# Fourier transform of the Bachelet–Hamann–Schlüter pseudopotential

## Conventions

Hartree atomic units: $\hbar=m_e=e^2/4\pi\varepsilon_0=1$, lengths in bohr, energies in hartree (Ha). Potentials are potential energies of one electron. Spin–orbit terms are left out.

The Bachelet–Hamann–Schlüter (BHS) form gives an electron of angular momentum $l$, near an ion of valence charge $Z$, the potential $v_l=v_c+u_l$. The core term is common to all $l$:

$$v_c(r)=-\frac{Z}{r}\sum_{i=1}^{2}c_i\,\operatorname{erf}\!\left(\sqrt{\alpha_i}\,r\right),\qquad c_1+c_2=1. \tag{1}$$

The short-range term depends on $l$:

$$u_l(r)=\sum_{n}\left(A_{ln}+B_{ln}r^2\right)e^{-\beta_{ln}r^2}. \tag{2}$$

The sum is finite, the exponents $\alpha_i$ and $\beta_{ln}$ are positive, and the coefficients are real and of either sign. The error function is $\operatorname{erf}x=(2/\sqrt\pi)\int_0^x e^{-t^2}dt$, and $\operatorname{erfc}x=1-\operatorname{erf}x$. With $\hat\Pi_l$ the projector on angular momentum $l$ about the ion, the operator is $\hat V=v_c+\sum_l u_l\hat\Pi_l$.

Fourier convention:

$$\tilde v(\mathbf q)=\int d^3r\;e^{-\mathrm i\mathbf q\cdot\mathbf r}\,v(\mathbf r),\qquad v(\mathbf r)=\int\frac{d^3q}{(2\pi)^3}\;e^{\mathrm i\mathbf q\cdot\mathbf r}\,\tilde v(\mathbf q).$$

A potential with a $1/r$ tail is not absolutely integrable. Its transform at $q>0$ is defined by inserting $e^{-\mu r}$ and letting $\mu\to0^+$. For an absolutely integrable function this limit is the ordinary transform, by dominated convergence.

## Problem 1. Radial transform and the Gaussian

Reduce the transform of a spherical function to one integral. Then find the transform $g_\beta(q)$ of $e^{-\beta r^2}$.

**Solution.** Put the polar axis along $\mathbf q$. The angular integral is

$$2\pi\int_{-1}^{1}e^{-\mathrm iqr\cos\theta}\,d(\cos\theta)=4\pi\,\frac{\sin qr}{qr}.$$

Hence

$$\tilde v(q)=\frac{4\pi}{q}\int_0^\infty r\,v(r)\sin qr\,dr. \tag{3}$$

For real $v$ the transform is real and independent of the direction of $\mathbf q$. The inverse transform at the origin gives a sum rule, valid when $v$ is continuous and $\tilde v$ is integrable over $\mathbf q$:

$$v(0)=\frac{1}{2\pi^2}\int_0^\infty q^2\,\tilde v(q)\,dq. \tag{4}$$

The Gaussian factorises in Cartesian coordinates. The sine part of each factor is odd and drops out, leaving

$$J(k)=\int_{-\infty}^{\infty}e^{-\beta x^2}\cos kx\,dx.$$

Differentiate with respect to $k$ and integrate by parts, using $x\,e^{-\beta x^2}=-(2\beta)^{-1}\,d(e^{-\beta x^2})/dx$:

$$J'(k)=-\int_{-\infty}^{\infty}x\,e^{-\beta x^2}\sin kx\,dx=-\frac{k}{2\beta}\,J(k).$$

With $J(0)=\sqrt{\pi/\beta}$,

$$J(k)=\sqrt{\pi/\beta}\;e^{-k^2/4\beta}. \tag{5}$$

The product of the three factors is

$$g_\beta(q)=\left(\frac{\pi}{\beta}\right)^{3/2}e^{-q^2/4\beta}. \tag{6}$$

## Problem 2. The short-range term

Transform $w(r)=(A+Br^2)\,e^{-\beta r^2}$. Check the result with the sum rule (4).

**Solution.** Use $r^2e^{-\beta r^2}=-\partial_\beta\,e^{-\beta r^2}$. For $\beta>0$ the derivative is dominated by an integrable function, so it commutes with the transform. From (6),

$$\ln g_\beta=\tfrac32\ln\pi-\tfrac32\ln\beta-\frac{q^2}{4\beta},\qquad -\partial_\beta\,g_\beta=\left(\frac{3}{2\beta}-\frac{q^2}{4\beta^2}\right)g_\beta .$$

Therefore

$$\tilde w(q)=\left(\frac{\pi}{\beta}\right)^{3/2}e^{-q^2/4\beta}\left[A+B\left(\frac{3}{2\beta}-\frac{q^2}{4\beta^2}\right)\right]. \tag{7}$$

The coefficient of $B$ is positive for $q^2<6\beta$ and negative for $q^2>6\beta$.

Check: by (4) applied to the Gaussian, the weight $q^2g_\beta(q)/2\pi^2$ integrates to 1. It is the radial weight of a three-dimensional Gaussian of variance $2\beta$ per component, so the mean of $q^2$ is $6\beta$. The $B$ term averages to zero and (4) returns $A$, which is $w(0)$.

## Problem 3. The error-function term

Transform $\phi_\alpha(r)=\operatorname{erf}(\sqrt\alpha\,r)/r$, and then $v_c$. Identify the charge density that produces $\phi_\alpha$.

**Solution.** Split off the tail:

$$\phi_\alpha(r)=\frac1r-\frac{\operatorname{erfc}(\sqrt\alpha\,r)}{r}.$$

For the first piece, (3) with the convergence factor gives

$$\frac{4\pi}{q}\int_0^\infty e^{-\mu r}\sin qr\,dr=\frac{4\pi}{q^2+\mu^2}\;\longrightarrow\;\frac{4\pi}{q^2}.$$

The second piece is absolutely integrable. Integrate by parts, taking $(1-\cos qr)/q$ as the antiderivative of $\sin qr$. The boundary term vanishes at $r=0$ through this choice and at infinity through the erfc. Since

$$\frac{d}{dr}\operatorname{erfc}(\sqrt\alpha\,r)=-2\sqrt{\alpha/\pi}\;e^{-\alpha r^2},$$

one finds

$$\frac{4\pi}{q}\int_0^\infty\operatorname{erfc}(\sqrt\alpha\,r)\sin qr\,dr=\frac{8\pi}{q^2}\sqrt{\frac{\alpha}{\pi}}\int_0^\infty(1-\cos qr)\,e^{-\alpha r^2}dr .$$

By (5) the last integral equals $\tfrac12\sqrt{\pi/\alpha}\,(1-e^{-q^2/4\alpha})$. Thus

$$\frac{\operatorname{erfc}(\sqrt\alpha\,r)}{r}\;\longmapsto\;\frac{4\pi}{q^2}\left(1-e^{-q^2/4\alpha}\right). \tag{8}$$

Subtracting from $4\pi/q^2$ leaves $\tilde\phi_\alpha=(4\pi/q^2)\,e^{-q^2/4\alpha}$. By linearity,

$$\tilde v_c(q)=-\frac{4\pi Z}{q^2}\sum_i c_i\,e^{-q^2/4\alpha_i},\qquad q>0. \tag{9}$$

The source follows from Poisson's equation, $\nabla^2\phi_\alpha=-4\pi\rho_\alpha$:

$$\rho_\alpha=-\frac{1}{4\pi r}\frac{d^2}{dr^2}\operatorname{erf}(\sqrt\alpha\,r)=\left(\frac{\alpha}{\pi}\right)^{3/2}e^{-\alpha r^2}.$$

By (6) this is a unit charge with transform $e^{-q^2/4\alpha}$, in agreement with $q^2\tilde\phi_\alpha=4\pi\tilde\rho_\alpha$. So $v_c$ is the energy of an electron in the field of two Gaussian charges $Zc_1$ and $Zc_2$. The condition $c_1+c_2=1$ fixes their total at $Z$ and the tail at $-Z/r$.

Check: $\int_0^\infty e^{-q^2/4\alpha}dq=\sqrt{\pi\alpha}$, so (4) and (9) give

$$v_c(0)=-2Z\sum_i c_i\sqrt{\alpha_i/\pi}.$$

The same value follows from (1) with $\operatorname{erf}x=2x/\sqrt\pi+O(x^3)$.

## Problem 4. The finite remainder at zero wave vector

Choose one channel $L$ and define the local potential $v_{\rm loc}=v_c+u_L$. Drop the index $L$ from its parameters. Write down $\tilde v_{\rm loc}$ and find

$$\Delta=\lim_{q\to0}\left[\tilde v_{\rm loc}(q)+\frac{4\pi Z}{q^2}\right].$$

Confirm the core contribution in real space.

**Solution.** Add (9) and one copy of (7) for each Gaussian:

$$\boxed{\;\tilde v_{\rm loc}(q)=-\frac{4\pi Z}{q^2}\sum_i c_i\,e^{-q^2/4\alpha_i}+\sum_n\left(\frac{\pi}{\beta_n}\right)^{3/2}e^{-q^2/4\beta_n}\left[A_n+B_n\left(\frac{3}{2\beta_n}-\frac{q^2}{4\beta_n^2}\right)\right]\;} \tag{10}$$

Expand the exponentials of the core term:

$$\tilde v_c+\frac{4\pi Z}{q^2}=\frac{4\pi Z}{q^2}\Big(1-\sum_i c_i\Big)+\pi Z\sum_i\frac{c_i}{\alpha_i}-\frac{\pi Zq^2}{8}\sum_i\frac{c_i}{\alpha_i^2}+O(q^4).$$

The pole cancels because $\sum_i c_i=1$. The Gaussian terms are regular at $q=0$. Hence $\Delta=\Delta_c+\Delta_u$, with

$$\boxed{\;\Delta_c=\pi Z\sum_i\frac{c_i}{\alpha_i},\qquad \Delta_u=\sum_n\left(\frac{\pi}{\beta_n}\right)^{3/2}\left(A_n+\frac{3B_n}{2\beta_n}\right)\;} \tag{11}$$

Real space: $v_{\rm loc}+Z/r$ is absolutely integrable, so its transform is continuous at $q=0$ and

$$\Delta=\int d^3r\,\left(v_{\rm loc}+\frac Zr\right).$$

The core part of the integrand is $(Z/r)\sum_i c_i\operatorname{erfc}(\sqrt{\alpha_i}\,r)$. One integration by parts gives

$$\int_0^\infty r\operatorname{erfc}(\sqrt\alpha\,r)\,dr=\sqrt{\frac{\alpha}{\pi}}\int_0^\infty r^2e^{-\alpha r^2}dr=\frac{1}{4\alpha}.$$

Multiplying by $4\pi Zc_i$ and summing over $i$ reproduces $\Delta_c$.

## Problem 5. The other channels

Since $\sum_l\hat\Pi_l=1$, the full operator is

$$\hat V=v_{\rm loc}+\sum_l(u_l-u_L)\,\hat\Pi_l .$$

Each difference $u_l-u_L$ is a sum of terms like $w$ of Problem 2. Find the matrix element $M_l$ of $w\hat\Pi_l$ between the unnormalised plane waves $e^{\mathrm i\mathbf k\cdot\mathbf r}$ and $e^{\mathrm i\mathbf k'\cdot\mathbf r}$. Is it a function of the momentum transfer $\mathbf k-\mathbf k'$?

**Solution.** Let $\gamma$ be the angle between $\mathbf k$ and $\mathbf k'$, $P_l$ the Legendre polynomial and $j_l$ the spherical Bessel function. The partial-wave expansion of a plane wave and the addition theorem for spherical harmonics give

$$M_l=(2l+1)\,P_l(\cos\gamma)\,R_l,\qquad R_l=4\pi\int_0^\infty r^2\,j_l(kr)\,j_l(k'r)\,w(r)\,dr .$$

Summing over $l$ removes the projectors: $\sum_l M_l=\tilde w(|\mathbf k-\mathbf k'|)$. So the $R_l$ can be read from the Legendre expansion of $\tilde w$.

Take first $A=1$, $B=0$, and put $z=kk'/2\beta$. From (6),

$$g_\beta(|\mathbf k-\mathbf k'|)=\left(\frac{\pi}{\beta}\right)^{3/2}e^{-(k^2+k'^2)/4\beta}\,e^{z\cos\gamma}.$$

The plane-wave expansion at imaginary argument reads

$$e^{z\cos\gamma}=\sum_l(2l+1)\,\mathcal I_l(z)\,P_l(\cos\gamma).$$

Here $\mathcal I_l(z)=\sqrt{\pi/2z}\,I_{l+1/2}(z)$ is the modified spherical Bessel function, with $\mathcal I_0=\sinh z/z$. Compare the coefficients of $P_l$. Then generate the $B$ term with $-\partial_\beta$, using $\partial_\beta z=-z/\beta$:

$$R_l=\left(\frac{\pi}{\beta}\right)^{3/2}e^{-(k^2+k'^2)/4\beta}\left\{\left[A+B\left(\frac{3}{2\beta}-\frac{k^2+k'^2}{4\beta^2}\right)\right]\mathcal I_l(z)+\frac{Bz}{\beta}\,\mathcal I_l'(z)\right\}. \tag{12}$$

Now set $\mathbf k'=\mathbf k$, $l=0$, $A=1$, $B=0$. Then $z=k^2/2\beta$ and

$$M_0=\left(\frac{\pi}{\beta}\right)^{3/2}\frac{1-e^{-2z}}{2z}.$$

This varies with $k$ while the momentum transfer stays zero. A projected term is therefore not a function of $\mathbf k-\mathbf k'$. Equation (10) describes the local part, and the differences $u_l-u_L$ enter through (12).

## Problem 6. Form factor and structure factor of the diamond lattice

Place $v_{\rm loc}$ on a face-centred cubic lattice of cube edge $a$, with two atoms per primitive cell at $\pm\boldsymbol\tau$, where $\boldsymbol\tau=(a/8)(1,1,1)$. Find the Fourier coefficients of the crystal potential, the first three shells of $\mathbf G\neq0$ with nonzero structure factor, and the cell average.

**Solution.** The primitive cell has volume $\Omega=a^3/4$, and the volume per atom is $\Omega_{\rm at}=a^3/8$. With lattice vectors $\mathbf R$ and reciprocal vectors $\mathbf G$,

$$V(\mathbf r)=\sum_{\mathbf R}\sum_\pm v_{\rm loc}(|\mathbf r-\mathbf R\mp\boldsymbol\tau|),\qquad V_{\mathbf G}=\frac1\Omega\int_{\rm cell}V(\mathbf r)\,e^{-\mathrm i\mathbf G\cdot\mathbf r}\,d^3r .$$

Because $e^{\mathrm i\mathbf G\cdot\mathbf R}=1$, the lattice sum turns the cell integral into an integral over all space. For $\mathbf G\ne0$,

$$V_{\mathbf G}=\frac{e^{-\mathrm i\mathbf G\cdot\boldsymbol\tau}+e^{\mathrm i\mathbf G\cdot\boldsymbol\tau}}{\Omega}\,\tilde v_{\rm loc}(G)=S_{\mathbf G}\,f(G),$$

$$S_{\mathbf G}=\cos(\mathbf G\cdot\boldsymbol\tau),\qquad f(G)=\frac{\tilde v_{\rm loc}(G)}{\Omega_{\rm at}}. \tag{13}$$

This fixes the normalisation: the structure factor obeys $|S_{\mathbf G}|\le1$, and the form factor $f$ is an energy.

The reciprocal vectors are $\mathbf G=(2\pi/a)(h_1,h_2,h_3)$ with integers all odd or all even. Put $N=h_1^2+h_2^2+h_3^2$, so that

$$G^2=N\left(\frac{2\pi}{a}\right)^2,\qquad S_{\mathbf G}=\cos\frac{\pi(h_1+h_2+h_3)}{4}.$$

Odd triples give $N=3,11,19,\dots$ and even triples give $N=4,8,12,\dots$

| $N$ | Representative | Vectors in shell | $S_{\mathbf G}$ of representative | Values in shell |
|---|---|---|---|---|
| 3 | (1,1,1) | 8 | $-1/\sqrt2$ | $\pm1/\sqrt2$ |
| 4 | (2,0,0) | 6 | 0 | 0 |
| 8 | (2,2,0) | 12 | $-1$ | $\pm1$ |
| 11 | (3,1,1) | 24 | $-1/\sqrt2$ | $\pm1/\sqrt2$ |
| 12 | (2,2,2) | 8 | 0 | 0 |

The required shells are $N=3,8,11$. Insert $q^2=4\pi^2N/a^2$ in (10) and divide by $a^3/8$:

$$f_N=C_N\,D_N+\sum_n W_{Nn}\,T_{Nn}, \tag{14}$$

where

$$C_N=-\frac{8Z}{\pi aN},\qquad D_N=\sum_i c_i\,e^{-\pi^2N/\alpha_ia^2},$$

$$W_{Nn}=\frac{8}{a^3}\left(\frac{\pi}{\beta_n}\right)^{3/2}e^{-\pi^2N/\beta_na^2},\qquad T_{Nn}=A_n+B_n\left(\frac{3}{2\beta_n}-\frac{\pi^2N}{\beta_n^2a^2}\right).$$

$C_N$ is the form factor of a point ion, and $D_N$ is the transform of the Gaussian core charge divided by $Z$.

For $\mathbf G=0$, write $v_{\rm loc}=-Z/r+(v_{\rm loc}+Z/r)$. Neutralise the point ions with a uniform background, which leaves the coefficients with $\mathbf G\neq0$ unchanged. By convention, set the mean potential of point ions plus background to zero. The second piece contributes $\Delta$ per atom, so the cell average is

$$\bar V=\frac{\Delta}{\Omega_{\rm at}}. \tag{15}$$

## Problem 7. Form factors of a silicon model

Model silicon as a diamond lattice of ions with $Z$ = 4. All other inputs are assumed, round model parameters:

- Cube edge: $a$ = 10.2 bohr, that is 5.40 Å.
- Core term: $c_1$ = 1.5, hence $c_2$ = -0.5; $\alpha_1$ = 2 bohr⁻² and $\alpha_2$ = 1 bohr⁻².
- Local channel, with one Gaussian term: $A$ = 8 Ha, $B$ = 1 Ha/bohr², $\beta$ = 1.5 bohr⁻².

Find the cell average $\bar V$ and the bare-ion form factors, without screening by valence electrons, at $G^2=3,8,11$ in units of $(2\pi/a)^2$. Check the form factors by radial integration. The results belong to this model.

**Solution.** The volume per atom is $\Omega_{\rm at}$ = 132.7 bohr³, and $(2\pi/a)^2$ = 0.3795 bohr⁻².

Equation (11) gives $\Delta_c$ = 3.142 Ha bohr³ and $\Delta_u$ = 27.28 Ha bohr³. Their sum is $\Delta$ = 30.42 Ha bohr³. With the zero of energy of (15), $\bar V$ = 0.229 Ha, or 6.24 eV.

Evaluate (14) shell by shell, dropping the index $n$:

| Quantity | $N=3$ | $N=8$ | $N=11$ |
|---|---|---|---|
| $G$ (bohr⁻¹) | 1.067 | 1.742 | 2.043 |
| $C_N$ (Ha) | -0.3329 | -0.1248 | -0.0908 |
| $D_N$ | 0.9249 | 0.7923 | 0.7141 |
| $W_N$ | 0.01890 | 0.01378 | 0.01140 |
| $T_N$ (Ha) | 8.874 | 8.663 | 8.536 |
| Core part $C_ND_N$ (Ha) | -0.3079 | -0.0989 | -0.0648 |
| Gaussian part $W_NT_N$ (Ha) | 0.1677 | 0.1193 | 0.0973 |
| Form factor $f_N$ (Ha) | -0.1402 | 0.0204 | 0.0324 |
| $V_{\mathbf G}$ of representative (Ha) | 0.0991 | -0.0204 | -0.0229 |

Check: apply (3) to the integrable function $v_{\rm loc}+Z/r$, built from (1) and (2), and restore the Coulomb term:

$$f(G)=\frac{1}{\Omega_{\rm at}}\left[\frac{4\pi}{G}\int_0^\infty\big(r\,v_{\rm loc}(r)+Z\big)\sin Gr\,dr-\frac{4\pi Z}{G^2}\right].$$

Numerical quadrature gives -0.1402, 0.0204 and 0.0324 Ha, in agreement with the table.

Signs: the core part is negative and the Gaussian part positive on all three shells. The core part is the larger in magnitude at $N=3$, and the Gaussian part at $N=8$ and $N=11$. As a continuous function of $N$, (14) therefore has a zero between 3 and 8. It lies at $N$ = 6.22, that is $q$ = 1.54 bohr⁻¹.

The attractive core part falls off faster than the repulsive Gaussian part over the range plotted, so $f_N$ rises through zero and is only a small difference of the two at $N=8$ and $N=11$. The curves show (14) and its two terms as continuous functions of $N$, for $Z$ = 4, $a$ = 10.2 bohr and the model parameters above. The points are the quadrature values on the three shells.

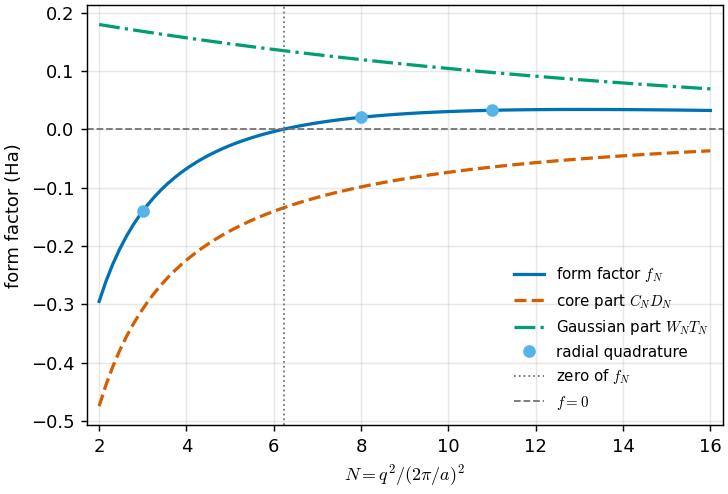

The bare-ion form factors of the silicon model are $f_3$ = **−3.81 eV**, $f_8$ = **0.556 eV** and $f_{11}$ = **0.883 eV**.